# Torch temperature for a target thermal destruction efficiency

## Statement

Let intact SF$_6$ decay in a hot zone by a first-order reaction with rate coefficient

$$k(T)=A\,e^{-E_a/(RT)},$$

where $A>0$ and $E_a>0$ are independent of temperature, $E_a$ is a molar energy and $R$ is the gas constant. Let every molecule spend the same time $\tau$ at the same temperature $T$. The destruction efficiency $\eta$ is the fraction of the entering molecules that leave in destroyed form. With the exposure

$$\Lambda=\ln\frac{1}{1-\eta},$$

the temperature that gives the efficiency $\eta$ is

$$\boxed{T_\eta=\frac{E_a}{R\,\ln(A\tau/\Lambda)}},\qquad 0<\Lambda<A\tau .$$

Count the target in decades: $n$ decades mean a surviving fraction $1-\eta=10^{-n}$, so that $\Lambda=n\ln 10$. Write $T_n$ for the required temperature and $x_n=E_a/(RT_n)$. One further decade raises the temperature by the fraction

$$\frac{T_{n+1}-T_n}{T_n}=\frac{\ln(1+1/n)}{x_n-\ln(1+1/n)},\qquad x_n>\ln(1+1/n).$$

The rise is small compared with $T_n$ when $x_n$ is large compared with $\ln(1+1/n)$.

## Premises

- The thermal reaction is the sole loss path in the model. Reactions driven by electrons or light are left out.
- A destroyed molecule does not return to SF$_6$, either in the hot zone or downstream.
- No reaction takes place outside the hot zone, and no gas passes around it.

The last two sections replace uniform temperature and complete treatment, one at a time, by a definite alternative.

## The smallest model: two states

A molecule is either intact (I) or destroyed (D). Its probabilities $p_I$ and $p_D$ obey

$$\frac{d}{dt}\begin{pmatrix}p_I\\p_D\end{pmatrix}=K\begin{pmatrix}p_I\\p_D\end{pmatrix},\qquad K=k\begin{pmatrix}-1&0\\1&0\end{pmatrix}.$$

Each column of $K$ sums to zero, so $p_I+p_D$ is conserved. The zero second column states that destruction is irreversible.

Direct multiplication gives $K^2=-kK$, hence $K^m=(-k)^{m-1}K$ for $m\ge1$. The exponential series then sums to

$$e^{Kt}=\mathbf 1+\frac{1-e^{-kt}}{k}\,K=\begin{pmatrix}e^{-kt}&0\\1-e^{-kt}&1\end{pmatrix}.$$

A molecule that enters intact starts from $(1,0)^{\mathsf T}$. After the time $\tau$ it is destroyed with probability

$$\eta=1-e^{-k\tau}.$$

## Proof of the temperature formula

The last equation is equivalent to $k(T)\tau=\Lambda$. Inserting the rate coefficient gives

$$A\tau\,e^{-E_a/(RT)}=\Lambda
\quad\Longrightarrow\quad
\frac{E_a}{RT}=\ln\frac{A\tau}{\Lambda},$$

and solving for $T$ gives the boxed formula.

The solution is unique, because $k(T)$ increases strictly with $T$. It runs from zero as $T\to0$ to $A$ as $T\to\infty$. The efficiency therefore stays below $1-e^{-A\tau}$ at every finite temperature, and a target with $\Lambda\ge A\tau$ has no solution. Below $T_\eta$ the target is missed; above it the target is exceeded.

## Proof of the decade rule

For $\Lambda=n\ln10$ the formula reads

$$\frac{1}{T_n}=\frac{R}{E_a}\left[\ln\frac{A\tau}{\ln10}-\ln n\right].$$

Subtracting the same expression for $n+1$ removes the first logarithm:

$$\frac1{T_n}-\frac1{T_{n+1}}=\frac{R}{E_a}\ln\frac{n+1}{n},
\qquad
T_{n+1}-T_n=\frac{R\,T_nT_{n+1}}{E_a}\ln\frac{n+1}{n}.$$

Since $x_{n+1}=x_n-\ln(1+1/n)$, division by $T_n$ gives the stated fraction.

The rises also shrink from one decade to the next under a definite condition. Treat $n$ as continuous and write $x=E_a/(RT)$. Then $dx/dn=-1/n$, and two differentiations of $T=E_a/(Rx)$ give

$$\frac{d^2T}{dn^2}=\frac{E_a}{R}\,\frac{2-x}{n^2x^3}.$$

This is negative for $x>2$. The curve $T(n)$ is then concave, and equal steps in $n$ cost successively smaller steps in $T$.

## Numbers for a millisecond arc zone

Take a residence time of 1 ms. The model gas, which stands for SF$_6$ in a direct-current arc, has the assumed parameters $A$ = 10¹⁵ s$^{-1}$ and $E_a$ = 400 kJ/mol. The temperatures below belong to this model.

The column "formula" uses the boxed result. The column "direct" comes from a numerical search for the temperature at which the intact population $e^{-k(T)\tau}$ equals $10^{-n}$, without the inverted formula. Rises are taken from unrounded values.

| Decades $n$ | $\eta$ (%) | $\Lambda$ | $T_n$, formula (K) | $T_n$, direct (K) | Rise from previous row (K) |
|---:|---:|---:|---:|---:|---:|
| 1 | 90 | 2.30 | 1795.3 | 1795.3 | – |
| 2 | 99 | 4.61 | 1843.0 | 1843.0 | 47.7 |
| 3 | 99.9 | 6.91 | 1872.1 | 1872.1 | 29.1 |
| 4 | 99.99 | 9.21 | 1893.3 | 1893.3 | 21.2 |
| 5 | 99.999 | 11.5 | 1910.0 | 1910.0 | 16.8 |

The two temperature columns agree, and the rises shrink down the table. At three decades $x_3$ = 25.7, so the fourth decade costs 1.13 percent of $T_3$.

## Why a decade of survivors differs from a decade of time

A further decade of destruction multiplies $\Lambda$ by $(n+1)/n$. At fixed temperature it therefore multiplies the required residence time by the same factor: going from three to four decades takes $4/3$ of the time.

A tenfold cut in residence time is a larger change. It divides $A\tau/\Lambda$ by 10, and for $x_n>\ln10$ the required temperature becomes

$$T_n(\tau/10)=\frac{E_a}{R\,(x_n-\ln10)}.$$

At three decades the model then needs 2056.3 K, a rise of 184.2 K. This is 8.7 times the cost of the fourth decade at the original residence time. The logarithm of the residence time enters the formula directly, whereas the surviving fraction enters through a logarithm of a logarithm.

The gap between the two curves is everywhere larger than the whole rise of either curve from one to five decades. They show the required temperature $T_n$, with $n$ treated as continuous, for residence times of 1 ms and 0.1 ms, at fixed $A$ = 10¹⁵ s$^{-1}$ and $E_a$ = 400 kJ/mol. Both curves flatten towards larger $n$, as the concavity of $T(n)$ requires.

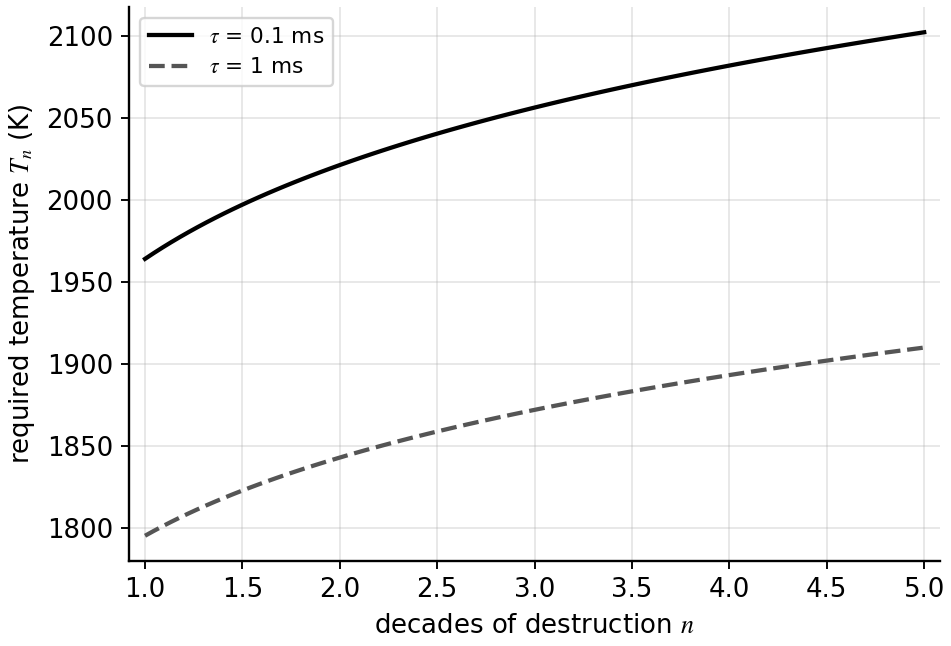

## Comparison with the general statement: varying temperature

Let all molecules now share a temperature history $T(t)$ during the residence time. The intact probability obeys $dp_I/dt=-k(T(t))\,p_I$, and integration gives the general condition

$$\int_0^\tau k(T(t))\,dt=\Lambda .$$

For constant $T$ the integral is $k(T)\tau$, and the two-state result returns exactly. For any other history with peak temperature $T_{\max}$,

$$\Lambda=\int_0^\tau k(T(t))\,dt\le k(T_{\max})\,\tau .$$

Because $k(T_\eta)\tau=\Lambda$ and $k$ increases with $T$, it follows that $T_{\max}\ge T_\eta$. The isothermal temperature is thus a lower bound on the peak temperature of every history of duration $\tau$ that meets the target.

As an example, let the temperature start at $T_3$ and fall linearly, $T(t)=T_3(1-\delta t/\tau)$, with an assumed total drop $\delta$ of 10 percent. Substituting $u=1-\delta t/\tau$ gives the exposure

$$\Lambda_\delta=\frac{A\tau}{\delta}\int_{1-\delta}^{1}e^{-x_3/u}\,du
=\frac{A\tau}{\delta}\left[E_2(x_3)-(1-\delta)\,E_2\!\left(\frac{x_3}{1-\delta}\right)\right],$$

where $E_2(z)=\int_1^\infty e^{-zv}v^{-2}\,dv$. The second form holds because $u\,E_2(x_3/u)$ has the derivative $e^{-x_3/u}$ with respect to $u$.

The exposure falls from 6.91 to 2.38, and the efficiency falls from 99.9 percent to 90.8 percent. The peak temperature is the same in both cases; the difference comes from the time spent below it.

## Comparison with the general statement: gas that bypasses the zone

Now restore the uniform temperature, but let a fraction $b$ of the molecules pass around the hot zone unchanged. The treated molecules keep the residence time $\tau$. The surviving fraction is the sum over both paths:

$$1-\eta=b+(1-b)\,e^{-k\tau}.$$

Solving for $k\tau$ shows that the temperature formula keeps its form with a larger exposure,

$$T_{\eta,b}=\frac{E_a}{R\ln(A\tau/\Lambda_b)},\qquad
\Lambda_b=\ln\frac{1-b}{1-\eta-b},$$

provided that $b<1-\eta$ and $\Lambda_b<A\tau$. For $b=0$ it reduces to the boxed result.

With an assumed bypass fraction $b$ = 0.0005, three decades require 1879.0 K, which is 7.0 K above the value without bypass. Four decades are out of reach at any temperature, because $b$ alone exceeds the permitted surviving fraction $10^{-4}$. A further decade can therefore be reached by raising the temperature only if $b$ lies below the surviving fraction which that decade permits.